# Low-density limit of the exchange-correlation energy

## 1. Definitions and aim

I work in Hartree atomic units with $N$ nonrelativistic electrons, kinetic operator $\hat T=-\tfrac12\sum_i\nabla_i^2$ and repulsion $\hat V_{ee}=\sum_{i<j}1/|\mathbf r_i-\mathbf r_j|$. I lower the density by stretching it at fixed shape and fixed electron number:

$$n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r),\qquad \gamma\to0 .$$

**Premise 1.** The density $n$ is nonnegative and integrates to $N$, and $\sqrt n$ has a square-integrable gradient.

Under this premise, by Lieb's theorem, the constrained search over normalised antisymmetric wavefunctions with density $n$,

$$F_\lambda[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\lambda\hat V_{ee}|\Psi\rangle ,\qquad\lambda\ge0, \tag{1}$$

has a minimiser $\Psi_\lambda$. I write $T_s=F_0$ for the noninteracting kinetic energy and $U=\tfrac12\iint n(\mathbf r)n(\mathbf r')/|\mathbf r-\mathbf r'|\,d^3r\,d^3r'$ for the Hartree energy, and I define

$$E_{xc}=F_1-T_s-U,\qquad W_\lambda=\langle\Psi_\lambda|\hat V_{ee}|\Psi_\lambda\rangle-U . \tag{2}$$

A functional written without an argument is evaluated at the unscaled density $n$. I want the first two terms of $E_{xc}[n_\gamma]$ at small $\gamma$, with a prescription for each coefficient.

## 2. Low density is strong coupling

I first use $\Psi_\lambda$ as a trial function at another coupling $\mu$. It has the right density, so

$$F_\mu\le F_\lambda+(\mu-\lambda)(W_\lambda+U). \tag{3}$$

Adding (3) to the same inequality with $\mu$ and $\lambda$ interchanged gives $(\mu-\lambda)(W_\lambda-W_\mu)\ge0$. Hence $W_\lambda$ does not increase with $\lambda$.

As a minimum of linear functions of $\lambda$, $F_\lambda$ is concave. It is continuous at $\lambda=0$, because $F_0\le F_\lambda\le F_0+\lambda(W_0+U)$. It is therefore the integral of its derivative, and by (3) that derivative equals $W_\lambda+U$ wherever it exists:

$$F_\Lambda-T_s-\Lambda U=\int_0^\Lambda W_\lambda\,d\lambda . \tag{4}$$

Next I scale the wavefunction. The map

$$\Psi(\mathbf r_1,\dots,\mathbf r_N)\mapsto\gamma^{3N/2}\,\Psi(\gamma\mathbf r_1,\dots,\gamma\mathbf r_N)$$

preserves norm and antisymmetry, and it takes the wavefunctions with density $n$ one to one onto those with density $n_\gamma$. A change of integration variables shows that it multiplies $\langle\hat T\rangle$ by $\gamma^2$ and $\langle\hat V_{ee}\rangle$ by $\gamma$. Thus

$$F_1[n_\gamma]=\min_{\Psi\to n}\langle\gamma^2\hat T+\gamma\hat V_{ee}\rangle=\gamma^2F_{1/\gamma}[n].$$

In the same way $T_s[n_\gamma]=\gamma^2T_s$ and $U[n_\gamma]=\gamma U$. Inserting these into (2) and using (4) with $\Lambda=1/\gamma$, I get

$$E_{xc}[n_\gamma]=\gamma^2\left(F_{1/\gamma}-T_s\right)-\gamma U=\gamma^2\int_0^{1/\gamma}W_\lambda\,d\lambda . \tag{5}$$

The limit $\gamma\to0$ at physical coupling has become the limit $\lambda\to\infty$ at fixed density.

## 3. The leading term

Let $V_{\rm SCE}$ be the infimum of $\langle\hat V_{ee}\rangle$ over wavefunctions with density $n$ and finite kinetic energy. Since $\hat T$ is positive, $F_\lambda\ge\lambda V_{\rm SCE}$. For any $\epsilon>0$ I can choose one such wavefunction whose repulsion is below $V_{\rm SCE}+\epsilon$. Calling its kinetic energy $T_\epsilon$, I have

$$V_{\rm SCE}\le\frac{F_\lambda}{\lambda}\le V_{\rm SCE}+\epsilon+\frac{T_\epsilon}{\lambda}.$$

Taking $\lambda\to\infty$ and then $\epsilon\to0$ gives $F_\lambda/\lambda\to V_{\rm SCE}$. By (5),

$$\lim_{\gamma\to0}\frac{E_{xc}[n_\gamma]}{\gamma}=W_\infty,\qquad W_\infty\equiv V_{\rm SCE}-U . \tag{6}$$

By the definition of the infimum, $W_\lambda\ge W_\infty$. Equation (5) makes $E_{xc}[n_\gamma]/\gamma$ the average of the nonincreasing function $W_\lambda$ over $0\le\lambda\le1/\gamma$, so the limit (6) is approached monotonically from above.

Under Premise 1, the semiclassical-limit theorem of Cotar, Friesecke and Klüppelberg identifies the infimum with a classical minimum:

$$V_{\rm SCE}=\min_{\Pi\to n}\int\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}\,d\Pi . \tag{7}$$

Here $\Pi$ runs over symmetric probability distributions of the $N$ positions whose one-particle marginal is $n/N$. The label SCE stands for strictly correlated electrons.

Neither spin nor antisymmetry appears in (7). To see how they drop out, I take a determinant of narrow wave packets centred on distinct points. If the packets do not overlap, the product of any two different ones vanishes, and so does every exchange integral. The density and the repulsion are then the same for every assignment of spins to the packets. The coefficient $W_\infty$ is spin independent: it is fixed by the total density through (7).

## 4. The zero-point term

For the next term I need the geometry of the classical minimum, which I state as a premise.

**Premise 2.** The minimiser of (7) lives on a three-dimensional set $M$ of configurations $\mathbf r_1=\mathbf s$, $\mathbf r_i=\mathbf f_i(\mathbf s)$, together with their permutations. There is a smooth one-body potential $v$ such that

$$E_{\rm pot}=\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}+\sum_iv(\mathbf r_i)$$

takes its global minimum $E_{\min}$ on $M$. The Hessian of $E_{\rm pot}$ is positive in the $3N-3$ directions normal to $M$.

Averaging $E_{\rm pot}$ over the minimiser of (7) gives $E_{\min}=V_{\rm SCE}+\int vn\,d^3r$. Every wavefunction in the search (1) has the same value $\int vn\,d^3r$ of $\langle\sum_iv\rangle$. I may therefore add and subtract this term without changing the minimiser:

$$G(\lambda)\equiv F_\lambda-\lambda V_{\rm SCE}=\min_{\Psi\to n}\left\langle\hat T+\lambda\,(E_{\rm pot}-E_{\min})\right\rangle . \tag{8}$$

Because $E_{\rm pot}$ is constant on $M$, its Hessian has three zero eigenvalues there. I call the others $\nu_k^2(\mathbf s)$ and the corresponding orthonormal displacements $q_k$. At fixed $\mathbf s$, the normal part of the operator in (8) is, to second order in the displacements,

$$\sum_{k=1}^{3N-3}\left[-\frac12\frac{\partial^2}{\partial q_k^2}+\frac\lambda2\,\nu_k^2(\mathbf s)\,q_k^2\right].$$

Each oscillator has frequency $\sqrt\lambda\,\nu_k$, lowest energy $\tfrac12\sqrt\lambda\,\nu_k$ and variance $\langle q_k^2\rangle=1/(2\sqrt\lambda\,\nu_k)$. The displacements thus scale as $\lambda^{-1/4}$. A cubic term of the potential then scales as $\lambda\cdot\lambda^{-3/4}=\lambda^{1/4}$, a lower power than the oscillator energy.

**Premise 3.** As $\lambda\to\infty$, the minimiser concentrates on $M$ in the ground state of these oscillators, and their energy is integrable over $\mathbf s$. The remaining contributions to (8) sum to $o(\sqrt\lambda)$. They are the anharmonic terms, the motion along $M$, the antisymmetrisation, and the adjustment that restores the density $n$ at finite oscillator width.

The weight of each point of $M$ is fixed by the constraint. As the widths shrink, $\mathbf r_1$ tends to $\mathbf s$, and $\mathbf r_1$ must be distributed as $n/N$. Averaging the oscillator energy with this weight gives

$$F_\lambda=\lambda V_{\rm SCE}+2\sqrt\lambda\,W'_\infty+o(\sqrt\lambda), \tag{9}$$

$$W'_\infty\equiv\frac14\int\frac{n(\mathbf s)}{N}\sum_{k=1}^{3N-3}\nu_k(\mathbf s)\,d^3s . \tag{10}$$

The prime is part of the name and denotes no derivative. The coefficient $W'_\infty$ is positive. It is also spin independent, since the frequencies come from the classical function $E_{\rm pot}$.

I now put $\lambda=1/\gamma$ in (9) and insert it into (5). The term $\gamma^2T_s$ is $o(\gamma^{3/2})$ and joins the remainder, leaving

$$\boxed{E_{xc}[n_\gamma]=\gamma\,W_\infty[n]+2\gamma^{3/2}\,W'_\infty[n]+o(\gamma^{3/2})} \tag{11}$$

The first term rests on Premise 1, the second on Premises 1 to 3.

## 5. The equivalent form in the coupling constant

To differentiate (9) I need control of its remainder, and (3) supplies it. Setting $\mu=(1\pm h)\lambda$ with $0<h<1$, and subtracting the part linear in the coupling, I find

$$\frac{G((1+h)\lambda)-G(\lambda)}{h\lambda}\le W_\lambda-W_\infty\le\frac{G(\lambda)-G((1-h)\lambda)}{h\lambda}.$$

I multiply by $\sqrt\lambda$ and let $\lambda\to\infty$. By (9), the lower bound tends to $2W'_\infty(\sqrt{1+h}-1)/h$ and the upper bound to $2W'_\infty(1-\sqrt{1-h})/h$. Both tend to $W'_\infty$ as $h\to0$, so

$$W_\lambda=W_\infty+W'_\infty\,\lambda^{-1/2}+o(\lambda^{-1/2}). \tag{12}$$

Conversely, $W_\lambda$ is bounded between $W_\infty$ and $W_0$, so any fixed initial interval of $\lambda$ contributes $O(\gamma^2)$ to (5). Integrating (12) over the rest returns (11), with the factor 2 coming from $\int_0^{1/\gamma}\lambda^{-1/2}d\lambda=2\gamma^{-1/2}$. Statements (11) and (12) are therefore equivalent.

I draw three consequences.

- **Kinetic energy.** From $\langle\hat T\rangle_\lambda=F_\lambda-\lambda(W_\lambda+U)$ I get $\langle\hat T\rangle_\lambda=\sqrt\lambda\,W'_\infty+o(\sqrt\lambda)$. Half of the second term of (11) is kinetic energy and half is repulsion.
- **Correlation energy.** For a nondegenerate $\Psi_0$ the exchange energy is $E_x=W_0$, and the scaling map gives $E_x[n_\gamma]=\gamma E_x$. Hence $E_c=E_{xc}-E_x$ obeys $E_c[n_\gamma]=\gamma(W_\infty-E_x)+2\gamma^{3/2}W'_\infty+o(\gamma^{3/2})$, whose leading power is that of exchange.
- **Uniform gas.** A gas of density $3/(4\pi r_s^3)$ is the gas with $r_s=1$ scaled by $\gamma=1/r_s$. If (11) holds per electron in the thermodynamic limit, the energy per electron is $w_\infty/r_s+2w'_\infty/r_s^{3/2}+\dots$, where $w_\infty$ and $w'_\infty$ are the coefficients per electron at $r_s=1$.

## 6. Two electrons in a spherical density

For this case I can construct $M$ and $v$. Let $p(r)=2\pi r^2n(r)$ be the radial probability density of one electron, smooth and positive on an interval, and let $P(r)=\int_0^rp\,dr'$. I define $f$ by

$$P(f(r))=1-P(r). \tag{13}$$

This function decreases and is its own inverse. If $r$ is distributed according to $p$, so is $f(r)$. Placing the second electron opposite the first, at radius $f(r)$, therefore reproduces the density. With $D=r+f(r)$, I choose $v'(r)=1/D^2$, so that the one-body force balances the repulsion.

To prove that this arrangement is the minimum, I note that $1/|\mathbf r_1-\mathbf r_2|\ge1/(r_1+r_2)$, with equality for opposite directions. For opposite directions,

$$\frac{\partial E_{\rm pot}}{\partial r_2}=\frac1{(f(r_2)+r_2)^2}-\frac1{(r_1+r_2)^2}.$$

This is negative for $r_2<f(r_1)$ and positive for $r_2>f(r_1)$, so the minimum at fixed $r_1$ lies at $r_2=f(r_1)$. Along that curve both partial derivatives vanish, so $E_{\rm pot}$ is constant there and the minimum is global. All distributions with density $n$ share the same average of $\sum_iv$, so this one minimises the repulsion:

$$V_{\rm SCE}=\int\frac{p(r)}{r+f(r)}\,dr . \tag{14}$$

For radial displacements I use $v''(r)=-2(1+f')/D^3$ and $f'(f(r))=1/f'(r)$. The repulsion adds $2/D^3$ to each element of the Hessian.

For displacements $y_1,y_2$ along one direction perpendicular to the axis, the radii grow by $y_1^2/(2r)$ and $y_2^2/(2f)$, and the repulsion changes by $-(y_1-y_2)^2/(2D^3)$. The radial and transverse blocks are then

$$K_\parallel=\frac{2}{D^3}\begin{pmatrix}-f'&1\\1&-1/f'\end{pmatrix},\qquad K_\perp=\frac1{D^3}\begin{pmatrix}f/r&1\\1&r/f\end{pmatrix}.$$

The block $K_\perp$ occurs twice. Each determinant vanishes, which gives the three zero modes. The other eigenvalues are the traces,

$$\nu_\parallel^2=-\frac{2}{D^3}\left(f'+\frac1{f'}\right),\qquad\nu_\perp^2=\frac1{D^3}\left(\frac fr+\frac rf\right). \tag{15}$$

Both are positive, which completes Premise 2 for this case. Equation (10) becomes

$$W'_\infty=\frac14\int p(r)\,(\nu_\parallel+2\nu_\perp)\,dr . \tag{16}$$

## 7. The Hooke density at small ω

The Hooke model has two electrons in the potential $\tfrac12\omega^2r^2$. With $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$, its Hamiltonian separates:

$$\hat H=\left(-\tfrac14\nabla_R^2+\omega^2R^2\right)+\left(-\nabla_{12}^2+\tfrac14\omega^2r_{12}^2+\frac1{r_{12}}\right).$$

The centre of mass is an oscillator of mass 2 and frequency $\omega$, with variance $1/(4\omega)$ in each Cartesian component. The relative potential has its minimum at

$$d=(2/\omega^2)^{1/3},$$

where its curvature is $\tfrac12\omega^2+2/d^3=\tfrac32\omega^2$. With reduced mass $\tfrac12$, the stretch $\xi=r_{12}-d$ has frequency $\sqrt3\,\omega$ and variance $1/(\sqrt3\,\omega)$ in the harmonic approximation.

I set $a=d/2$ and $x_i=r_i-a$. To first order in the displacements, $x_{1,2}=\xi/2\pm R_\parallel$, where $R_\parallel$ is the component of $\mathbf R$ along $\mathbf r_{12}$. The two contributions are independent Gaussian variables, so

$$p(r)=\frac{e^{-(r-a)^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad\sigma^2=\frac1{4\omega}\left(1+\frac1{\sqrt3}\right). \tag{17}$$

Since $\sigma/a\propto\omega^{1/6}$, the density becomes a thin shell as $\omega\to0$. I adopt (17) as the model density. I taper it smoothly and symmetrically to zero near $r=0$ and $r=d$, and I drop the Gaussian tails there from all integrals.

Symmetry about $a$ turns (13) into $f=d-r$. Then $D=d$ and $f'=-1$, and (14) gives $V_{\rm SCE}=1/d$. With $x=r-a$, equation (15) gives

$$\nu_\parallel^2=2\omega^2,\qquad\nu_\perp^2=\omega^2\,\frac{a^2+x^2}{a^2-x^2}.$$

To leading order in $\sigma/a$, I replace $\nu_\perp$ by $\omega$ in (16). The two coefficients are

$$W_\infty=\frac1d-U,\qquad W'_\infty=\frac\omega2\left(1+\frac1{\sqrt2}\right). \tag{18}$$

By Newton's shell theorem, two spherical shells of unit charge interact with energy $1/\max(r,r')$, so

$$U=4\int\frac{p(r)P(r)}{r}\,dr . \tag{19}$$

The noninteracting state has both electrons in the orbital $\sqrt{n/2}$. Its kinetic energy is $T_s=\int(d\sqrt p/dr)^2dr=1/(4\sigma^2)$. I abbreviate this as $b$, and (17) gives $b=\tfrac12(3-\sqrt3)\,\omega$.

## 8. The constrained search for the thin shell

I now solve (1) for the shell at $\lambda\ge1$ without using Premise 3. Let $\theta$ be the angle by which the electrons deviate from opposite directions, so that $r_{12}^2=r_1^2+r_2^2+2r_1r_2\cos\theta$. To second order,

$$\frac1{r_{12}}=\frac1d-\frac{x_1+x_2}{d^2}+\frac{(x_1+x_2)^2}{d^3}+\frac{\theta^2}{8d}. \tag{20}$$

I define the shell model by this truncation, with both radii set to $a$ in the angular kinetic energy and with $\theta$ treated as a radial coordinate in a plane. The linear term averages to zero, because the density fixes $\langle x_i\rangle=0$.

**Angular motion.** A rotationally invariant state has a spherical density whatever its dependence on $\theta$, so this motion is unconstrained. Each electron contributes $-\nabla_\theta^2/(2a^2)$, and the angular operator is $-\nabla_\theta^2/a^2+\lambda\theta^2/(8d)$. This is a two-dimensional oscillator of mass $d^2/8$ and squared frequency $2\lambda/d^3=\lambda\omega^2$. Its lowest energy is $\omega\sqrt\lambda$.

**Radial motion.** Acting on $r_1r_2\Psi$, the radial kinetic operator is $-\tfrac12(\partial_{x_1}^2+\partial_{x_2}^2)$. In the coordinates $u_\pm=(x_1\pm x_2)/\sqrt2$, the quadratic radial interaction is $\lambda\omega^2u_+^2$.

I impose the density with a one-body potential $\tfrac12\kappa(x_1^2+x_2^2)$. The two modes then have squared frequencies $\Omega_-^2=\kappa$ and $\Omega_+^2=\kappa+2\lambda\omega^2$. In the ground state each $x_i$ is Gaussian with variance $1/(4\Omega_+)+1/(4\Omega_-)$, and this must equal $\sigma^2$. Hence

$$\Omega_+^2-\Omega_-^2=2\lambda\omega^2,\qquad\frac1{\Omega_+}+\frac1{\Omega_-}=\frac1b . \tag{21}$$

As $\Omega_+$ rises from $2b$, the second equation makes $\Omega_-$ fall from $2b$ towards $b$. The difference of their squares rises from zero without bound, so (21) has a unique solution. At $\lambda=1$ it is $\Omega_+=\sqrt3\,\omega$, $\Omega_-=\omega$, the Hooke frequencies of Section 7.

This ground state is symmetric in the two positions, so it combines with the spin singlet. The added potential has the same expectation value in all states of density $n$. By the variational principle, the ground state is therefore the minimiser of (1) for the model.

Its radial kinetic energy is $(\Omega_++\Omega_-)/4$, and $\langle u_+^2\rangle=1/(2\Omega_+)$. Collecting the terms,

$$F_\lambda=\frac\lambda d+\omega\sqrt\lambda+\frac{\Omega_++\Omega_-}{4}+\frac{\lambda\omega^2}{2\Omega_+}. \tag{22}$$

At large $\lambda$, (21) gives $\Omega_-=b+O(\lambda^{-1/2})$ and $\Omega_+=\omega\sqrt{2\lambda}+O(\lambda^{-1/2})$. The last two terms of (22) then sum to $\omega\sqrt{\lambda/2}+b/4+O(\lambda^{-1/2})$. Using (5) with $T_s=b$, I obtain

$$E_{xc}[n_\gamma]=\gamma\left(\frac1d-U\right)+\gamma^{3/2}\omega\left(1+\frac1{\sqrt2}\right)-\frac34\,b\,\gamma^2+O(\gamma^{5/2}). \tag{23}$$

The first two terms are those of (11) with the coefficients (18). The remainder is $O(\gamma^2)$, so the shell model satisfies the estimate that Premise 3 requires.

To follow the approach to the limit I define

$$\rho(\gamma)=\frac{E_{xc}[n_\gamma]-\gamma W_\infty}{2\gamma^{3/2}W'_\infty}=1-\frac{3b}{8W'_\infty}\sqrt\gamma+O(\gamma). \tag{24}$$

The quantities $b$, $\Omega_\pm$ and $W'_\infty$ are all proportional to $\omega$, so in the shell model $\rho$ is independent of $\omega$. Lowering $\omega$ changes the shape of the density through $\sigma/a$ and leaves $\rho$ fixed, whereas lowering $\gamma$ drives $\rho$ to 1.

## 9. Numerical illustration

I take $\omega$ = 10⁻⁶ hartree. The shell has radius $a$ = 6300 bohr and width $\sigma$ = 628 bohr, so $\sigma/a$ = 0.0997.

Integrating (19) over $|r-a|\le8\sigma$ gives $U$ = 3.024 × 10⁻⁴ hartree, and $V_{\rm SCE}=1/d$ = 7.937 × 10⁻⁵ hartree. The coefficients (18) are $W_\infty$ = −2.230 × 10⁻⁴ hartree and $W'_\infty$ = 8.536 × 10⁻⁷ hartree. The one-term limit (6) is thus $W_\infty/\omega$ = -223.045, and the coefficient of $-\sqrt\gamma$ in (24) is 0.279.

For each $\gamma$ I solve (21) at $\lambda=1/\gamma$ and evaluate the shell-model energy from (22) and (5). The table compares it with the two terms of (11).

| $\gamma$ | $\Omega_+/\omega$ | $E_{xc}[n_\gamma]/(\gamma\omega)$, shell model | $E_{xc}[n_\gamma]/(\gamma\omega)$, two terms | $\rho$ |
|---|---|---|---|---|
| 1 | 1.732 | -221.707 | -221.338 | 0.784 |
| 0.1 | 4.532 | -222.550 | -222.505 | 0.917 |
| 0.01 | 14.16 | -222.879 | -222.874 | 0.973 |
| 0.001 | 44.73 | -222.992 | -222.991 | 0.991 |

In every row the shell-model value lies above $W_\infty/\omega$ and below the two-term value, and it is closer to the latter. For the unscaled Hooke shell, $\gamma=1$, the first term of (11) differs from the model energy by 0.60 percent and the two terms together by 0.17 percent. At $\gamma$ = 0.001, the energy in excess of $\gamma W_\infty$ is 0.9912 times the zero-point term $2\gamma^{3/2}W'_\infty$, against 0.9912 from the first two terms of (24).

I compare the shell-model energy with the two terms of (11) and with the one-term limit (6) in the figure, which shows $E_{xc}[n_\gamma]/(\gamma\omega)$ against $\gamma$ at fixed $\omega$ = 10⁻⁶ hartree. As $\gamma$ decreases, both curves fall monotonically towards $W_\infty/\omega$ = -223.045. They merge well before they reach it, because the gap between them shrinks as $\gamma$ whereas the zero-point contribution to this ratio shrinks only as $\sqrt\gamma$.

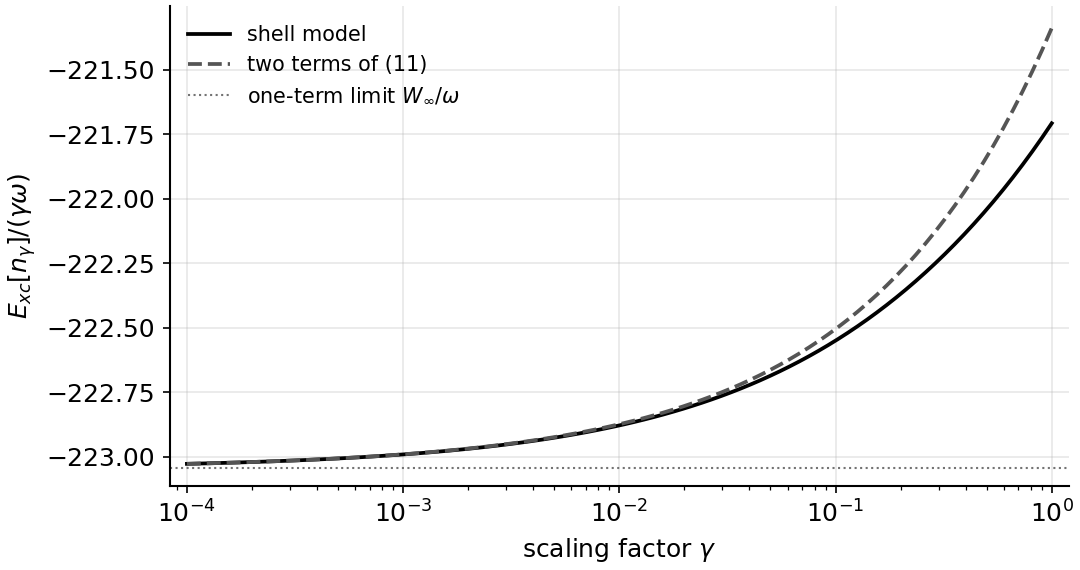

